# Coulomb attenuation: short-range integrals and the long-range energy shift

## Premises and conventions

**System.** Atomic units are used: lengths are in bohr ($a_0$), energies in hartree ($E_\mathrm h$) and charges in units of the elementary charge $e$. The system is finite and nonrelativistic, with $N_e\ge1$ electrons and fixed point nuclei of charges $Z_A$. The indices $i,j$ run over all particles, electrons and nuclei alike. Particle $i$ has position $\mathbf r_i$ and charge $e_i$, equal to $-1$ or $Z_A$, and $r_{ij}=|\mathbf r_i-\mathbf r_j|$. Four sums are needed:

$$Q=\sum_i e_i,\qquad \sigma=\sum_i e_i^2=N_e+\sum_A Z_A^2,\qquad \boldsymbol\mu=\sum_i e_i\mathbf r_i,\qquad \Theta=\sum_i e_i r_i^2 .\tag{1}$$

The total charge $Q$ and the sum $\sigma$ are numbers. The dipole $\boldsymbol\mu$ and the second moment $\Theta$ are multiplicative operators on the electronic wavefunction.

**Splitting.** For an attenuation parameter $\omega>0$, an inverse length, the Coulomb kernel is written as $1/r=v_\mathrm{sr}+v_\mathrm{lr}$, with

$$v_\mathrm{sr}(r)=\frac{\operatorname{erfc}(\omega r)}{r},\qquad v_\mathrm{lr}(r)=\frac{\operatorname{erf}(\omega r)}{r}=\frac{2}{\sqrt\pi}\int_0^\omega e^{-u^2r^2}\,du .\tag{2}$$

Both parts are positive, and $v_\mathrm{lr}(0)=2\omega/\sqrt\pi$ is finite. The attenuated Hamiltonian $H_\mathrm{sr}$ has $v_\mathrm{sr}$ in place of $1/r$ in every pair interaction: electron–electron, electron–nucleus and nucleus–nucleus. The omitted part of the full Hamiltonian $H$ is therefore

$$V_\mathrm{lr}=H-H_\mathrm{sr}=\sum_{i<j}e_ie_j\,v_\mathrm{lr}(r_{ij}).\tag{3}$$

**Gaussians.** A unit cloud of exponent $p$ and centre $\mathbf P$ is the density $(p/\pi)^{3/2}e^{-p|\mathbf r-\mathbf P|^2}$, whose integral is 1. A normalised s-type basis function is $\chi_a=(2\zeta_a/\pi)^{3/4}e^{-\zeta_a|\mathbf r-\mathbf X_a|^2}$. The symbol $(ab|cd)_\mathrm{sr}$ denotes the interaction of the densities $\chi_a\chi_b$ and $\chi_c\chi_d$ through $v_\mathrm{sr}$. The Boys functions are

$$F_m(T)=\int_0^1t^{2m}e^{-Tt^2}\,dt,\qquad m=0,1,2,\dots\tag{4}$$

For two unit clouds with exponents $p,p'$ and centres $\mathbf P,\mathbf P'$ a distance $R$ apart, define

$$\alpha=\frac{pp'}{p+p'},\qquad T=\alpha R^2,\qquad s=\frac{\omega}{\sqrt{\omega^2+\alpha}},\qquad \gamma=s\sqrt\alpha .\tag{5}$$

It follows that $0<s<1$ and $\gamma^{-2}=\alpha^{-1}+\omega^{-2}$. A point nucleus is the limit $p'\to\infty$, in which $\alpha=p$.

## Statement

**A. Short-range integrals.** Two unit clouds interact through $v_\mathrm{sr}$ with the energy

$$I_\mathrm{sr}=2\sqrt{\frac\alpha\pi}\,\bigl[F_0(T)-sF_0(s^2T)\bigr].\tag{6}$$

Integrals over Cartesian Gaussians of any angular momentum follow from their Coulomb counterparts by the replacement

$$F_m(T)\;\longrightarrow\;G_m(T)=F_m(T)-s^{2m+1}F_m(s^2T).\tag{7}$$

**B. Gaussian decay and linear count.** At every distance,

$$0<I_\mathrm{sr}\le\frac{2}{\sqrt\pi}\,(\sqrt\alpha-\gamma)\,e^{-\gamma^2R^2}.\tag{8}$$

Let a basis of $N$ functions have exponents in a fixed interval $[\zeta_\mathrm{min},\zeta_\mathrm{max}]$ with $\zeta_\mathrm{min}>0$, and bounded angular momenta. Let any ball of radius $d$ contain the centres of at most $\nu(d)$ functions, with $\nu$ independent of $N$. Then, at fixed $\omega$, the number of short-range integrals whose magnitude reaches a fixed threshold $\tau>0$ is $O(N)$.

**C. Long-range energy shift.** Take a normalised state, independent of $\omega$, in which every $\langle r_{ij}^4\rangle$ is finite. The omitted energy $E_\mathrm{lr}=\langle V_\mathrm{lr}\rangle$ is

$$E_\mathrm{lr}=\frac{\omega}{\sqrt\pi}\,(Q^2-\sigma)+\frac{2\omega^3}{3\sqrt\pi}\,\langle\mu^2-Q\Theta\rangle+\Delta .\tag{9}$$

Let $M_+$ and $M_-$ be the sums of $|e_ie_j|\langle r_{ij}^4\rangle$ over the pairs of like and of unlike sign, respectively. The remainder obeys

$$-\frac{\omega^5M_-}{5\sqrt\pi}\le\Delta\le\frac{\omega^5M_+}{5\sqrt\pi},\qquad \lim_{\omega\to0}\frac{\Delta}{\omega^5}=\frac{M_+-M_-}{5\sqrt\pi}.\tag{10}$$

For a neutral system, $Q=0$, this gives

$$\boxed{E_\mathrm{lr}=-\frac{\omega}{\sqrt\pi}\Bigl(N_e+\sum_AZ_A^2\Bigr)+\frac{2\omega^3}{3\sqrt\pi}\,\langle\mu^2\rangle+O(\omega^5)}\tag{11}$$

The leading term depends neither on the state nor on the geometry. It is also a lower bound, for every $\omega$ and every $Q$:

$$E_\mathrm{lr}\ge-\frac{\omega\sigma}{\sqrt\pi}.\tag{12}$$

**D. Hartree–Fock.** Let a neutral closed-shell system in a finite Gaussian basis have a Hartree–Fock minimum $E_\mathrm{HF}$ whose Hessian with respect to occupied–virtual rotations is positive definite. For small $\omega$ this minimum continues into a minimum $E_\mathrm{HF}^\mathrm{sr}$ of the attenuated problem, with orbitals changed by $O(\omega^3)$, and

$$E_\mathrm{HF}-E_\mathrm{HF}^\mathrm{sr}=E_\mathrm{lr}+O(\omega^6),\tag{13}$$

where $E_\mathrm{lr}$ is evaluated with the unattenuated determinant. Up to terms $O(\omega^3)$, attenuation raises each occupied orbital energy by $2\omega/\sqrt\pi$ and leaves the virtual orbital energies unchanged.

## Proof of A

**Step 1: Fourier form of the long-range kernel.** A Gaussian has the representation

$$e^{-u^2r^2}=\int\frac{d^3k}{(2\pi)^3}\,\frac{\pi^{3/2}}{u^3}\,e^{-k^2/4u^2}\,e^{i\mathbf k\cdot\mathbf r}.$$

Insert it in (2). The double integral converges absolutely, so the integration over $u$ may be done first. Since $u^{-3}e^{-k^2/4u^2}$ is the derivative of $(2/k^2)e^{-k^2/4u^2}$ with respect to $u$,

$$\frac{\operatorname{erf}(\omega r)}{r}=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,e^{-k^2/4\omega^2}\,e^{i\mathbf k\cdot\mathbf r}.\tag{14}$$

**Step 2: average over the clouds.** The average of $e^{i\mathbf k\cdot\mathbf r}$ over a unit cloud is $e^{i\mathbf k\cdot\mathbf P}e^{-k^2/4p}$. Put $\mathbf r-\mathbf r'$ for $\mathbf r$ in (14), and average $\mathbf r$ over the first cloud and $\mathbf r'$ over the second. The long-range interaction is

$$I_\mathrm{lr}=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\exp\Bigl[-\frac{k^2}{4}\Bigl(\frac1p+\frac1{p'}+\frac1{\omega^2}\Bigr)\Bigr]e^{i\mathbf k\cdot(\mathbf P-\mathbf P')}.$$

By (5) the sum in round brackets is $\gamma^{-2}$, so this is (14) with $\gamma$ in place of $\omega$ and $R$ in place of $r$. The substitution $u=\gamma t$ in the integral form (2) then gives

$$I_\mathrm{lr}=\frac{\operatorname{erf}(\gamma R)}{R}=\frac{2\gamma}{\sqrt\pi}F_0(\gamma^2R^2)=2\sqrt{\frac\alpha\pi}\;sF_0(s^2T).\tag{15}$$

**Step 3: subtract.** As $\omega\to\infty$, $v_\mathrm{lr}$ increases monotonically to $1/r$ and $s\to1$. By monotone convergence the full Coulomb interaction is $2\sqrt{\alpha/\pi}\,F_0(T)=\operatorname{erf}(\sqrt\alpha R)/R$. Subtracting (15) from it proves (6).

**Step 4: basis functions.** Completing the square in the exponent shows that $\chi_a\chi_b$ is the overlap $S_{ab}$ times a unit cloud, with

$$p=\zeta_a+\zeta_b,\qquad \mathbf P=\frac{\zeta_a\mathbf X_a+\zeta_b\mathbf X_b}{p},\qquad S_{ab}=\Bigl(\frac{2\sqrt{\zeta_a\zeta_b}}{p}\Bigr)^{3/2}e^{-\zeta_a\zeta_bX_{ab}^2/p},\tag{16}$$

where $X_{ab}=|\mathbf X_a-\mathbf X_b|$. Hence $(ab|cd)_\mathrm{sr}=S_{ab}S_{cd}\,I_\mathrm{sr}$.

**Step 5: higher angular momenta.** Rescaling the variable in (4) shows that $s^{2m+1}F_m(s^2T)$ is the integral of $t^{2m}e^{-Tt^2}$ from $0$ to $s$. Attenuation thus removes the lower end of the Boys integral:

$$G_m(T)=\int_s^1t^{2m}e^{-Tt^2}\,dt,\qquad \frac{dG_m}{dT}=-G_{m+1}.\tag{17}$$

The functions $F_m$ obey the same derivative rule. A Cartesian Gaussian is a finite linear combination of derivatives of an s-type Gaussian with respect to its centre, and $s$ does not depend on the centres. Differentiating $S_{ab}S_{cd}I_\mathrm{sr}$ therefore produces the same coefficients as in the Coulomb case, with $G_m$ wherever $F_m$ stood. This proves (7).

The recursion in $m$ acquires a term from the lower limit. Integrating the derivative of $t^{2m+1}e^{-Tt^2}$ from $s$ to $1$ gives

$$(2m+1)\,G_m=2T\,G_{m+1}+e^{-T}-s^{2m+1}e^{-s^2T}.$$

## Proof of B

**Step 1: decay.** With $u=\sqrt\alpha\,t$, equations (6) and (17) become

$$I_\mathrm{sr}=\frac{2}{\sqrt\pi}\int_\gamma^{\sqrt\alpha}e^{-u^2R^2}\,du=\frac{\operatorname{erfc}(\gamma R)-\operatorname{erfc}(\sqrt\alpha R)}{R}.\tag{18}$$

The integrand is positive and does not exceed its value at $u=\gamma$, which proves (8). Because $\gamma<\sqrt\alpha$ and $\operatorname{erfc}x\sim e^{-x^2}/(\sqrt\pi x)$ for large $x$,

$$I_\mathrm{sr}\sim\frac{e^{-\gamma^2R^2}}{\sqrt\pi\,\gamma R^2}\qquad(R\to\infty).$$

The exponent in (8) is therefore the true decay exponent. The decay length $1/\gamma=(\alpha^{-1}+\omega^{-2})^{1/2}$ exceeds both $1/\omega$ and $1/\sqrt\alpha$, so diffuse clouds keep a long range even when $\omega$ is large.

**Step 2: a bound uniform over the basis.** Consider s functions first. In (16) the prefactor is at most 1, by the inequality of arithmetic and geometric means, and $\zeta_a\zeta_b/p\ge\zeta_\mathrm{min}/2$. The cloud exponents lie between $2\zeta_\mathrm{min}$ and $2\zeta_\mathrm{max}$, so $\zeta_\mathrm{min}\le\alpha\le\zeta_\mathrm{max}$. Define $\gamma_0$ by $\gamma_0^{-2}=\zeta_\mathrm{min}^{-1}+\omega^{-2}$, so that $\gamma\ge\gamma_0$, and put $B=2\sqrt{\zeta_\mathrm{max}/\pi}$. Then (8) gives

$$(ab|cd)_\mathrm{sr}\le B\exp\Bigl[-\tfrac12\zeta_\mathrm{min}\bigl(X_{ab}^2+X_{cd}^2\bigr)-\gamma_0^2R^2\Bigr].\tag{19}$$

**Step 3: counting.** Take $\tau<B$ and let $\Lambda=\ln(B/\tau)$. If an integral reaches $\tau$, none of the three terms in the exponent of (19) can exceed $\Lambda$ in magnitude. Hence

$$X_{ab},\,X_{cd}\le d_1=\sqrt{\frac{2\Lambda}{\zeta_\mathrm{min}}},\qquad R\le d_2=\frac{\sqrt\Lambda}{\gamma_0}.$$

The point $\mathbf P$ lies on the segment from $\mathbf X_a$ to $\mathbf X_b$, and $\mathbf P'$ on the segment from $\mathbf X_c$ to $\mathbf X_d$. By the triangle inequality, $\mathbf X_c$ and $\mathbf X_d$ lie within $2d_1+d_2$ of $\mathbf X_a$. There are $N$ choices of $a$, so the number of retained integrals is at most

$$N\,\nu(d_1)\,\bigl[\nu(2d_1+d_2)\bigr]^2 .\tag{20}$$

Neither $d_1$ nor $d_2$ depends on $N$, so this is $O(N)$.

**Step 4: other functions.** A polynomial times $e^{-\zeta r^2/2}$ is bounded. The modulus of a Cartesian Gaussian is therefore at most a constant times an s function of half the exponent on the same centre. Since $v_\mathrm{sr}>0$, the bound (19) carries over with halved exponents and a different constant $B$. Contracted functions with a bounded number of primitives and bounded coefficients change the constant again. The same count, with $p'\to\infty$, applies to the nuclear attraction integrals if the nuclei have bounded charges and obey a density bound of the same kind.

Each ordered quadruple $(a,b,c,d)$ contributes to one Coulomb element and one exchange element of the Fock matrix. Contracting the retained integrals with a given density matrix thus takes $O(N)$ operations, with no premise on the decay of that matrix. For the unattenuated kernel and s functions, by contrast, all $N^2$ integrals $(aa|cc)$ are at least $\operatorname{erf}(\sqrt{\zeta_\mathrm{min}}\,D)/D$ in a system of diameter $D$. All of them are retained as long as this quantity reaches $\tau$.

## Proof of C

**Step 1: expand the kernel.** For $x\ge0$, Taylor's theorem gives $0\le e^{-x}-1+x\le x^2/2$. Put $x=u^2r^2$ and integrate as in (2):

$$v_\mathrm{lr}(r)=\frac{2\omega}{\sqrt\pi}-\frac{2\omega^3r^2}{3\sqrt\pi}+\eta(r),\qquad 0\le\eta(r)\le\frac{\omega^5r^4}{5\sqrt\pi}.\tag{21}$$

These inequalities hold at every $r$. At fixed $r$, the next term of the exponential series shows that $\eta/\omega^5\to r^4/(5\sqrt\pi)$ as $\omega\to0$.

**Step 2: the constant term.** Squaring the total charge gives $Q^2=\sigma+2\sum_{i<j}e_ie_j$. The first term of (21) therefore contributes to (3)

$$\frac{2\omega}{\sqrt\pi}\sum_{i<j}e_ie_j=\frac{\omega}{\sqrt\pi}\,(Q^2-\sigma).$$

**Step 3: the quadratic term.** Since $r_{ii}=0$, the sum over pairs is half the unrestricted double sum:

$$\sum_{i<j}e_ie_jr_{ij}^2=\frac12\sum_{i,j}e_ie_j\bigl(r_i^2+r_j^2-2\,\mathbf r_i\cdot\mathbf r_j\bigr)=Q\Theta-\mu^2 .$$

The left side contains interparticle distances alone, so the combination on the right is independent of the origin. Multiplying by $-2\omega^3/(3\sqrt\pi)$ and taking the expectation value gives the second term of (9).

**Step 4: the remainder.** What is left is $\Delta=\sum_{i<j}e_ie_j\langle\eta(r_{ij})\rangle$. By (21), the pairs of like sign contribute between $0$ and $\omega^5M_+/(5\sqrt\pi)$, and the pairs of unlike sign between $-\omega^5M_-/(5\sqrt\pi)$ and $0$. This is the two-sided bound in (10). The function $r_{ij}^4/(5\sqrt\pi)$ dominates $\eta/\omega^5$ and has a finite expectation value, so dominated convergence gives the limit in (10). Setting $Q=0$ proves (11). The sums $M_\pm$ contain the distances between all pairs, so the symbol $O(\omega^5)$ refers to $\omega\to0$ for a fixed system at a fixed geometry.

**Step 5: the lower bound.** Add to (3) the terms with $i=j$, each with weight $\tfrac12$. Together they equal $\tfrac12\sigma v_\mathrm{lr}(0)=\omega\sigma/\sqrt\pi$. With (14), the completed double sum is

$$V_\mathrm{lr}+\frac{\omega\sigma}{\sqrt\pi}=\frac12\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,e^{-k^2/4\omega^2}\,\Bigl|\sum_ie_ie^{i\mathbf k\cdot\mathbf r_i}\Bigr|^2\ge0 .$$

This holds for every configuration of the particles, which proves (12). It also identifies the leading term of (11) as minus the sum of the self-energies of the charges under the kernel $v_\mathrm{lr}$.

**Consequence for the cubic term.** The quantity in (11) is the mean square of the dipole operator,

$$\langle\mu^2\rangle=|\langle\boldsymbol\mu\rangle|^2+\bigl\langle|\boldsymbol\mu-\langle\boldsymbol\mu\rangle|^2\bigr\rangle .\tag{22}$$

The second part, the dipole variance, is positive: a normalised wavefunction cannot be confined to the set of zero volume on which the sum of the electron coordinates has one fixed value. The cubic term is therefore positive for every neutral system, including one with no permanent dipole.

**Consequence for energy differences.** The sum $\sigma$ is additive over molecules and is conserved when electrons and nuclei are regrouped. For neutral species the term linear in $\omega$ thus cancels from excitation energies, from differences between geometries and from reaction energies. The omitted part of such a difference is $2\omega^3/(3\sqrt\pi)$ times the change in $\langle\mu^2\rangle$, summed over the species, plus $O(\omega^5)$. If ions are formed and treated as separate systems, the term $Q^2$ in (9) survives. For $\mathrm{LiH}\to\mathrm{Li}^++\mathrm H^-$ the omitted part of the reaction energy is $2\omega/\sqrt\pi+O(\omega^3)$.

## Proof of D

**Step 1: orbital relaxation.** Let the vector $\kappa$ collect the occupied–virtual rotation parameters, with $\kappa=0$ at the unattenuated minimum and Hessian $\mathsf K$ there. By (15), each long-range integral is an odd function of $\omega$, analytic near $\omega=0$. By (11), the linear term of $\langle V_\mathrm{lr}\rangle$ is the same for every determinant. The attenuated energy is therefore

$$E^\mathrm{sr}(\kappa)=E_\mathrm{HF}+\tfrac12\kappa^{\mathsf T}\mathsf K\kappa+O(\kappa^3)+\frac{\omega\sigma}{\sqrt\pi}-\omega^3W(\kappa,\omega),$$

with a smooth function $W$. Let $b$ be the gradient of $W$ with respect to $\kappa$ at $\kappa=0$. Since $\mathsf K$ is invertible, the implicit function theorem gives a stationary point at $\kappa=\omega^3\mathsf K^{-1}b+O(\omega^6)$. It is a minimum for small $\omega$, because the Hessian stays positive definite by continuity. Substitution gives

$$E_\mathrm{HF}^\mathrm{sr}=E_\mathrm{HF}-E_\mathrm{lr}-\tfrac12\omega^6\,b^{\mathsf T}\mathsf K^{-1}b+O(\omega^9),$$

which proves (13).

**Step 2: orbital energies.** By (21), the long-range kernel acts in the finite basis as the constant $c=2\omega/\sqrt\pi$, up to $O(\omega^3)$. A constant kernel contributes $-c\sum_AZ_A$ to the nuclear attraction and $cN_e$ to the Coulomb operator, and these cancel for $Q=0$. Its exchange term maps an orbital $\phi$ to $-c\sum_n\phi_n\langle\phi_n|\phi\rangle$, where $\phi_n$ are the occupied spatial orbitals. This term is $-c\hat P$, with $\hat P$ the projector on the occupied space. The orbitals change by $O(\omega^3)$, so the attenuated and unattenuated Fock operators are related by

$$\hat f_\mathrm{sr}=\hat f+\frac{2\omega}{\sqrt\pi}\,\hat P+O(\omega^3).$$

At self-consistency $\hat P$ commutes with $\hat f$, and it has eigenvalue 1 on occupied and 0 on virtual orbitals. The stated shifts follow.

## Numerical illustration: a two-Gaussian model of polar LiH

**Model.** The Li nucleus ($Z=3$) is at the origin, and the proton is on the $z$ axis at an assumed distance $R_0$ of 3.0 $a_0$. With $N_e=4$, $Q=0$ and $\sigma=4+9+1=14$. The basis consists of two s functions. The core function $\chi_1$ is centred on Li and has an assumed exponent $\zeta_1$ of 2.0 $a_0^{-2}$. The outer function $\chi_2$ has an assumed exponent $\zeta_2$ of 0.17 $a_0^{-2}$ and is centred on the axis at an assumed position $z_2$ of 2.7 $a_0$, which makes the model polar. All the numbers below belong to this model.

Four electrons fill the space spanned by two functions, so the basis admits one closed-shell determinant. That determinant is the Hartree–Fock solution at every $\omega$, and (13) holds without a relaxation term.

**Densities.** By (16) the overlap $S=S_{12}$ is 0.126. The products $\chi_1^2=g_1$, $\chi_2^2=g_2$ and $\chi_1\chi_2=Sg_3$ define three unit clouds $g_k$. Their exponents $p_k$ are $2\zeta_1$, $2\zeta_2$ and $\zeta_1+\zeta_2$, and their centres are $z_1=0$, $z_2$ and $z_3=\zeta_2z_2/(\zeta_1+\zeta_2)$. Let a prime denote the argument $\mathbf r'$. The density matrix for one spin is built from the inverse of the overlap matrix:

$$\rho(\mathbf r,\mathbf r')=\frac{\chi_1\chi_1'+\chi_2\chi_2'-S(\chi_1\chi_2'+\chi_2\chi_1')}{1-S^2}.$$

The electron density is $n=2\rho(\mathbf r,\mathbf r)=\sum_kn_kg_k$. The pair density of a closed-shell determinant is $\tfrac12nn'-\rho^2=\sum_{k,l}C_{kl}\,g_kg_l'$. Multiplying out gives

$$n_1=n_2=\frac{2}{1-S^2},\qquad n_3=-\frac{4S^2}{1-S^2},$$

$$C=\frac{1}{(1-S^2)^2}\begin{pmatrix}1&2-S^2&-2S^2\\2-S^2&1&-2S^2\\-2S^2&-2S^2&6S^4-2S^2\end{pmatrix}.$$

The $n_k$ add up to the 4 electrons, and the $C_{kl}$ to the 6 electron pairs.

**Pair sums.** Put $y_k=1/p_k$. For a function $\varphi$ of the distance, let $\bar\varphi(y,R)$ be its average over two unit clouds with $1/\alpha=y$ and separation $R$. With $z_A$ the nuclear positions, the sums over pairs of like and of unlike sign are

$$\Sigma_+=3\,\varphi(R_0)+\sum_{k,l}C_{kl}\,\bar\varphi\bigl(y_k+y_l,|z_k-z_l|\bigr),\qquad \Sigma_-=\sum_{A,k}Z_An_k\,\bar\varphi\bigl(y_k,|z_k-z_A|\bigr).$$

For $\varphi=v_\mathrm{lr}$ the average is (15), equal to $2\gamma/\sqrt\pi$ at $R=0$, and $E_\mathrm{lr}=\Sigma_+-\Sigma_-$ without any expansion in $\omega$. For $\varphi=r^4$ the sums are $M_\pm$. The separation vector is then averaged over a Gaussian with variance $y/2$ in each component about a mean of length $R$, which gives $\bar\varphi=R^4+5R^2y+\tfrac{15}{4}y^2$.

**Dipole.** The nuclear dipole is $R_0$ along $z$, and the mean of $r^2$ over cloud $k$ is $z_k^2+\tfrac32y_k$. Separating $\mu^2$ into nuclear, one-electron and two-electron terms gives

$$\langle\mu_z\rangle=R_0-\sum_kn_kz_k,$$

$$\langle\mu^2\rangle=R_0^2-2R_0\sum_kn_kz_k+\sum_kn_k\bigl(z_k^2+\tfrac32y_k\bigr)+2\sum_{k,l}C_{kl}z_kz_l .$$

The mean dipole is −2.47 $ea_0$; its negative sign corresponds to the polarity $\mathrm{Li}^+\mathrm H^-$. The mean square is 15.6 $e^2a_0^2$. In the decomposition (22), the permanent dipole supplies 6.12 $e^2a_0^2$ and the variance supplies the larger part, 9.51 $e^2a_0^2$.

**Energy shift.** The fourth-moment sums are $M_+$ = 1216 and $M_-$ = 1428 in atomic units. Write (11) as $E_\mathrm{lr}=c_1\omega+c_3\omega^3+\Delta$, and let $c_5$ be the limit in (10). In atomic units the coefficients are $c_1$ = −7.899, $c_3$ = 5.879 and $c_5$ = −23.9.

The table compares the unexpanded $E_\mathrm{lr}$ with these terms. Its last row gives the range of the integrals, for two copies of the outer cloud $g_2$, so that $\alpha=\zeta_2$. By (8), their interaction lies below a threshold $\tau$, here 10⁻¹⁰ $E_\mathrm h$, beyond the distance

$$R_\tau=\frac1\gamma\Bigl[\ln\frac{2(\sqrt\alpha-\gamma)}{\sqrt\pi\,\tau}\Bigr]^{1/2}.$$

| $\omega$ ($a_0^{-1}$) | 0.05 | 0.1 | 0.2 |
|---|---|---|---|
| $E_\mathrm{lr}$ ($E_\mathrm h$) | -0.394205 | -0.784216 | -1.539201 |
| $c_1\omega$ ($E_\mathrm h$) | -0.394933 | -0.789865 | -1.579731 |
| $c_3\omega^3$ ($E_\mathrm h$) | 0.000735 | 0.005879 | 0.047031 |
| $\Delta$ ($E_\mathrm h$) | −7.39 × 10⁻⁶ | −2.29 × 10⁻⁴ | −0.00650 |
| $c_5\omega^5$ ($E_\mathrm h$) | −7.47 × 10⁻⁶ | −2.39 × 10⁻⁴ | −0.00765 |
| $R_\tau$ ($a_0$) | 94.8 | 48.3 | 25.9 |

In each column $E_\mathrm{lr}$ lies above $c_1\omega$, as (12) requires, and $\Delta$ lies within the bounds (10). At $\omega$ = 0.1 $a_0^{-1}$, the part of the omitted energy that is not the constant is 0.00565 $E_\mathrm h$, or 0.72 % of $|E_\mathrm{lr}|$. At the corresponding distance $R_\tau$, the short-range interaction (18) of the two outer clouds is 6.9 × 10⁻¹³ $E_\mathrm h$, while their full Coulomb interaction is 0.0207 $E_\mathrm h$. Lowering $\omega$ to 0.05 $a_0^{-1}$ divides the non-constant part of the omitted energy by 7.77 and multiplies the range $R_\tau$ by 1.96.

The expansion (11) is followed term by term in the figure, which shows the non-constant part $E_\mathrm{lr}-c_1\omega$ and the remainder, as $-\Delta$, against $\omega$ on logarithmic axes, with the geometry and the exponents of the model held fixed. At small $\omega$ the two curves merge with the straight lines $c_3\omega^3$ and $-c_5\omega^5$, of slopes 3 and 5, and at larger $\omega$ they fall below these lines. The cubic term overestimates the non-constant part by 4.1 % at $\omega$ = 0.1 $a_0^{-1}$ and by 16 % at $\omega$ = 0.2 $a_0^{-1}$.

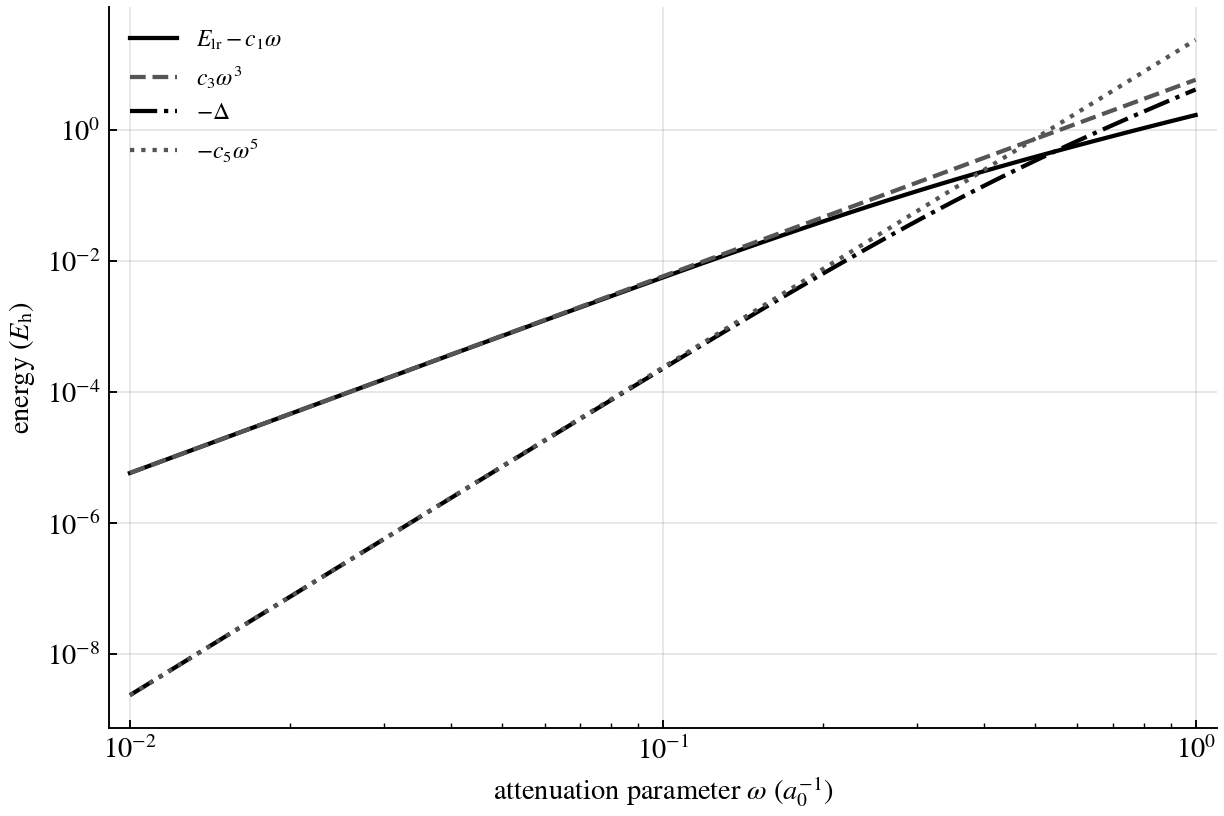

